\textbf{Question: Where is the gradient in the one-loop flow of the $O(2)\times O(2)$ model, and which fixed point is stable?}

I am studying a model stacked triangular antiferromagnet with planar spins. In terms of two two-component fields $p$ and $q$, one for each chirality, its quartic potential is
\begin{equation}
V=\frac{1}{24}\left[x\,(p^4+q^4)+2y\,p^2q^2\right],\qquad p^2=p\cdot p,\quad p^4=(p^2)^2 ,
\label{pot}
\end{equation}
and in $d=4-\epsilon$ I find
\begin{equation}
\beta_x=-\epsilon x+\frac{10x^2+2y^2}{3},\qquad
\beta_y=-\epsilon y+\frac{8xy+4y^2}{3}.
\label{betas}
\end{equation}
I have read that one-loop $\phi^4$ flows are gradient flows, that a stable fixed point is unique and has the largest $\eta$, and that $|\lambda^*|^2\le N\epsilon^2/8$. But $\partial\beta_x/\partial y=4y/3$, while $\partial\beta_y/\partial x=8y/3$, so \eqref{betas} does not look like a gradient. Also, for $y\neq0$ I get a double root. How does this fit together?

\bigskip
\textbf{Answer}

The flow is a gradient flow once distances in the $(x,y)$ plane are measured with the norm of the coupling tensor. The double root is the $O(4)$ point. It saturates the bound, and it attracts from one side only, so this model has no strictly stable fixed point. Here is the general argument, followed by your model in closed form.

\textbf{1. The general statement}

Take $N$ real fields with $V=\lambda_{ijkl}\phi_i\phi_j\phi_k\phi_l/24$, where $\lambda$ is real and totally symmetric, and repeated indices are summed. With minimal subtraction and a factor $1/(16\pi^2)$ absorbed into $\lambda$, the one-loop function $\beta=\mu\,d\lambda/d\mu$ is
\begin{equation}
\beta_{ijkl}=-\epsilon\lambda_{ijkl}+\left(\lambda_{ijmn}\lambda_{mnkl}+\lambda_{ikmn}\lambda_{mnjl}+\lambda_{ilmn}\lambda_{mnjk}\right).
\label{general}
\end{equation}
I take $\epsilon>0$. The flow to long distances has $\ell=-\ln\mu$ increasing, so $d\lambda/d\ell=-\beta$.

Define $|\lambda|^2=\lambda_{ijkl}\lambda_{ijkl}$ and
\begin{equation}
A=-\frac{\epsilon}{2}|\lambda|^2+\lambda_{ijkl}\lambda_{klmn}\lambda_{mnij}.
\end{equation}
Under a symmetric variation $\delta\lambda$, the cubic term changes by $3\,\delta\lambda_{ijkl}\lambda_{klmn}\lambda_{mnij}$. Because $\delta\lambda$ is symmetric, this equals $\delta\lambda_{ijkl}$ times the bracket in \eqref{general}. Hence
\begin{equation}
\delta A=\beta_{ijkl}\,\delta\lambda_{ijkl},\qquad \frac{dA}{d\ell}=-|\beta|^2\le 0 .
\end{equation}
The linearised $\beta$ at a fixed point is the Hessian of $A$. It is symmetric, so its eigenvalues $\omega$ are real. A direction with $\omega>0$ is attractive at long distances.

\emph{Value of $A$.} Contracting $\beta=0$ with $\lambda^*$ gives $\epsilon|\lambda^*|^2=3\lambda^*_{ijkl}\lambda^*_{klmn}\lambda^*_{mnij}$, and therefore
\begin{equation}
A^*=-\frac{\epsilon}{6}|\lambda^*|^2 .
\label{astar}
\end{equation}

\emph{Uniqueness.} Join two distinct fixed points by the line $\lambda_1+s(\lambda_2-\lambda_1)$. On it, $A$ is a polynomial $f(s)$ of degree at most three with $f'(0)=f'(1)=0$. So $f'(s)=k\,s(1-s)$, and
\begin{equation}
f''(0)=k,\qquad f''(1)=-k,\qquad f(1)-f(0)=\frac{k}{6}.
\label{line}
\end{equation}
If all $\omega$ at $\lambda_1$ are positive, then $k>0$, and $\lambda_2$ has a direction of negative curvature. A strictly stable point is therefore unique in the coupling space considered. If the $\omega$ at $\lambda_1$ are merely non-negative, then $k\ge0$, and $\lambda_1$ still has the lowest $A^*$, possibly tied. By \eqref{astar} it has the largest $|\lambda^*|^2$.

\emph{Link to $\eta$.} The leading anomalous dimension comes from the two-loop self-energy, $\gamma_{ij}=\lambda_{iklm}\lambda_{jklm}/12$ in this normalisation. With $\eta_{ij}=2\gamma_{ij}$, the average over the fields is
\begin{equation}
\bar\eta=\frac{|\lambda^*|^2}{6N}.
\end{equation}
At this order, the largest $|\lambda^*|^2$ means the largest $\bar\eta$.

\emph{The bound.} Let $M_{mn}=\lambda^*_{iimn}$. Setting $i=j$ and $k=l$ in $\beta_{ijkl}=0$ and summing gives
\begin{equation}
\epsilon\,\mathrm{tr}\,M=\mathrm{tr}\,M^2+2|\lambda^*|^2 .
\end{equation}
Completing the square,
\begin{equation}
|\lambda^*|^2=\frac{N\epsilon^2}{8}-\frac12\,\mathrm{tr}\left(M-\frac{\epsilon}{2}\mathbf 1\right)^2\le\frac{N\epsilon^2}{8}.
\label{bound}
\end{equation}
Equality holds exactly when $M=(\epsilon/2)\mathbf 1$. In terms of the average anomalous dimension, $\bar\eta\le\epsilon^2/48$.

\textbf{2. Your model: four fields, two couplings}

Write the planar spin at site $r$ as $S_r=a\cos(K\cdot r)+b\sin(K\cdot r)$. The phase advances by $2\pi/3$ from sublattice to sublattice in a layer and by $\pi$ from layer to layer. Reading planar vectors as complex numbers, set
\begin{equation}
p=\frac{a-ib}{\sqrt2},\qquad q=\frac{a+ib}{\sqrt2}.
\end{equation}
A spin rotation multiplies $p$ and $q$ by the same phase factor. A shift of the phase $K\cdot r$, treated as a continuous symmetry, multiplies them by opposite ones. Together these rotate $p$ and $q$ independently, so invariants depend on $p^2$ and $q^2$ alone. Reversing $K$ exchanges $p$ and $q$. This leaves the two quartic terms in \eqref{pot}.

\emph{Your beta functions are right.} Equation \eqref{general} is equivalent to $\beta_V=-\epsilon V+\frac12V_{ij}V_{ij}$, where $V_{ij}$ are second derivatives with respect to the fields. From \eqref{pot},
\begin{equation}
V_{p_ap_b}=\frac{(xp^2+yq^2)\delta_{ab}+2x\,p_ap_b}{6},\qquad
V_{p_aq_b}=\frac{y}{3}\,p_aq_b ,
\end{equation}
and the $qq$ block follows by exchange. Squaring and summing gives
\begin{equation}
V_{ij}V_{ij}=\frac{(10x^2+2y^2)(p^4+q^4)+(16xy+8y^2)p^2q^2}{36},
\end{equation}
which reproduces \eqref{betas}.

\emph{The missing metric.} Counting tensor components gives
\begin{equation}
|\lambda|^2=\frac{16x^2+8y^2}{3}.
\label{norm}
\end{equation}
Thus $x$ and $y$ are orthogonal coordinates, but with different scales. The potential for the flow is
\begin{equation}
A=-\frac{4\epsilon}{3}(2x^2+y^2)+\frac{32}{27}(5x^3+3xy^2+y^3),
\end{equation}
and direct differentiation gives
\begin{equation}
\frac{\partial A}{\partial x}=\frac{16}{3}\beta_x,\qquad
\frac{\partial A}{\partial y}=\frac{8}{3}\beta_y .
\end{equation}
The factors $16/3$ and $8/3$ are the metric coefficients in \eqref{norm}. They repair the mismatch of your cross derivatives: $\frac{16}{3}\cdot\frac{4y}{3}=\frac{8}{3}\cdot\frac{8y}{3}$.

\emph{Fixed points.} For $y=0$ there are the Gaussian point $x=0$ and the decoupled point $x=3\epsilon/10$, which is two independent $O(2)$ models. For $y\neq0$, $\beta_y=0$ requires $8x+4y=3\epsilon$. Inserting this into $\beta_x=0$ gives
\begin{equation}
(4x-\epsilon)^2=0,\qquad x=y=\frac{\epsilon}{4}.
\end{equation}
At this point $V$ depends on $p^2+q^2$ alone, so it is the $O(4)$ point.

\emph{Why the root is double.} In this model $M=\frac{4x+2y}{3}\mathbf 1$. The condition $8x+4y=3\epsilon$ is therefore the equality condition $M=(\epsilon/2)\mathbf 1$ of \eqref{bound}. A fixed point with $y\neq0$ must lie both on this line and on the ellipse $|\lambda|^2=\epsilon^2/2$. On the line,
\begin{equation}
2x^2+y^2-\frac{3\epsilon^2}{16}=6\left(x-\frac{\epsilon}{4}\right)^2 ,
\end{equation}
so line and ellipse touch at one point. Your double root is this tangency.

The plot below shows the line and the ellipse for $x,y\ge0$ at $\epsilon=1$, together with the three fixed points. The line stays outside the ellipse except where it touches it at the $O(4)$ point, while the decoupled point lies just inside the ellipse.

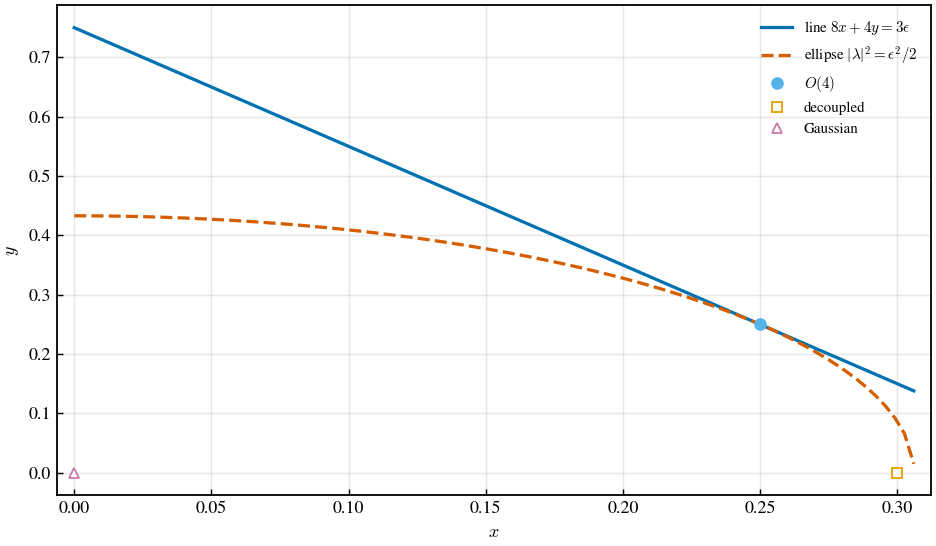

\textbf{3. Exponents and numbers}

The matrix of derivatives of $(\beta_x,\beta_y)$ has these eigenvalues:
\begin{equation}
\begin{array}{lll}
\text{Gaussian:} & \omega=-\epsilon,\ -\epsilon &\\
\text{decoupled:} & \omega=\epsilon,\ -\epsilon/5 & \text{along }(1,0),\ (0,1)\\
O(4): & \omega=\epsilon,\ 0 & \text{along }(1,1),\ (1,-2)
\end{array}
\end{equation}
All are real, as the general argument requires. Evaluating the leading-order formulas at $\epsilon=1$, that is, in three dimensions, gives
\begin{equation}
\begin{array}{lccc}
 & |\lambda^*|^2 & -A^* & \eta\\
\text{Gaussian} & 0 & 0 & 0\\
\text{decoupled} & 0.4800 & 0.0800 & 0.0200\\
O(4) & 0.5000 & 0.0833 & 0.0208\\
\text{bound, }N=4 & 0.5000 & 0.0833 & 0.0208
\end{array}
\end{equation}
The $O(4)$ row equals the bound. The decoupled point falls short in $|\lambda^*|^2$ by 0.0200, which is the square term in \eqref{bound} with $M=(2\epsilon/5)\mathbf 1$.

The cubic argument can be checked on the line from the $O(4)$ point ($s=0$) to the decoupled point ($s=1$):
\begin{equation}
A(s)=-\frac{\epsilon^3}{12}+\frac{\epsilon^3}{300}\left(3s^2-2s^3\right).
\end{equation}
The curvature is positive at the $O(4)$ end and equal and opposite at the decoupled end, in agreement with \eqref{line}.

\textbf{4. So which point is stable?}

In the full plane, none is strictly stable. Along the direction with $\omega=0$, put $x=\epsilon/4+t$ and $y=\epsilon/4-2t$. Then
\begin{equation}
A=-\frac{\epsilon^3}{12}+\frac{32}{3}t^3 ,
\end{equation}
an inflection instead of a minimum. The $O(4)$ point nevertheless has the lowest $A^*$ and the largest $\eta$ of the three fixed points, because both of its $\omega$ are non-negative. If the couplings are restricted to the invariant line $x=y$, it is strictly stable there.

The ratio $r=y/x$ shows which side is attracted:
\begin{equation}
\frac{dr}{d\ell}=\frac{2x}{3}\,r(1-r)^2 .
\label{ratio}
\end{equation}

\begin{itemize}
\item \textbf{$0<y<x$.} Here $dx/d\ell=\epsilon x-(10+2r^2)x^2/3\ge\epsilon x-4x^2$, so $x$ stays above a positive constant. Then \eqref{ratio} drives $r$ to 1, and $x$ follows to $\epsilon/4$. The flow ends at the $O(4)$ point.

\item \textbf{$y>x>0$.} While $x>0$, $r$ starts above 1 and grows, so it can approach neither $r=1$ nor $r=0$. If $x$ reaches zero with $y>0$, then $dx/d\ell=-2y^2/3<0$ there, so $x$ cannot become positive again. The Gaussian point repels in both directions. Hence no fixed point is reached.
\end{itemize}

The two sides correspond to different ordered states. At fixed $\rho=p^2+q^2$,
\begin{equation}
x(p^4+q^4)+2y\,p^2q^2=x\rho^2+2(y-x)\,p^2q^2 .
\end{equation}
For $y>x>0$ the minimum has $p=0$ or $q=0$. Then $a$ and $b$ are perpendicular and equally long, which is the $2\pi/3$ spin pattern with one chirality. For $0<y<x$ the minimum has $p^2=q^2$, which makes the spins collinear.

For your antiferromagnet with the $2\pi/3$ pattern, the one-loop flow therefore reaches no fixed point. This is consistent with the general theorem: it makes a strictly stable point unique if there is one, but it does not guarantee that one exists.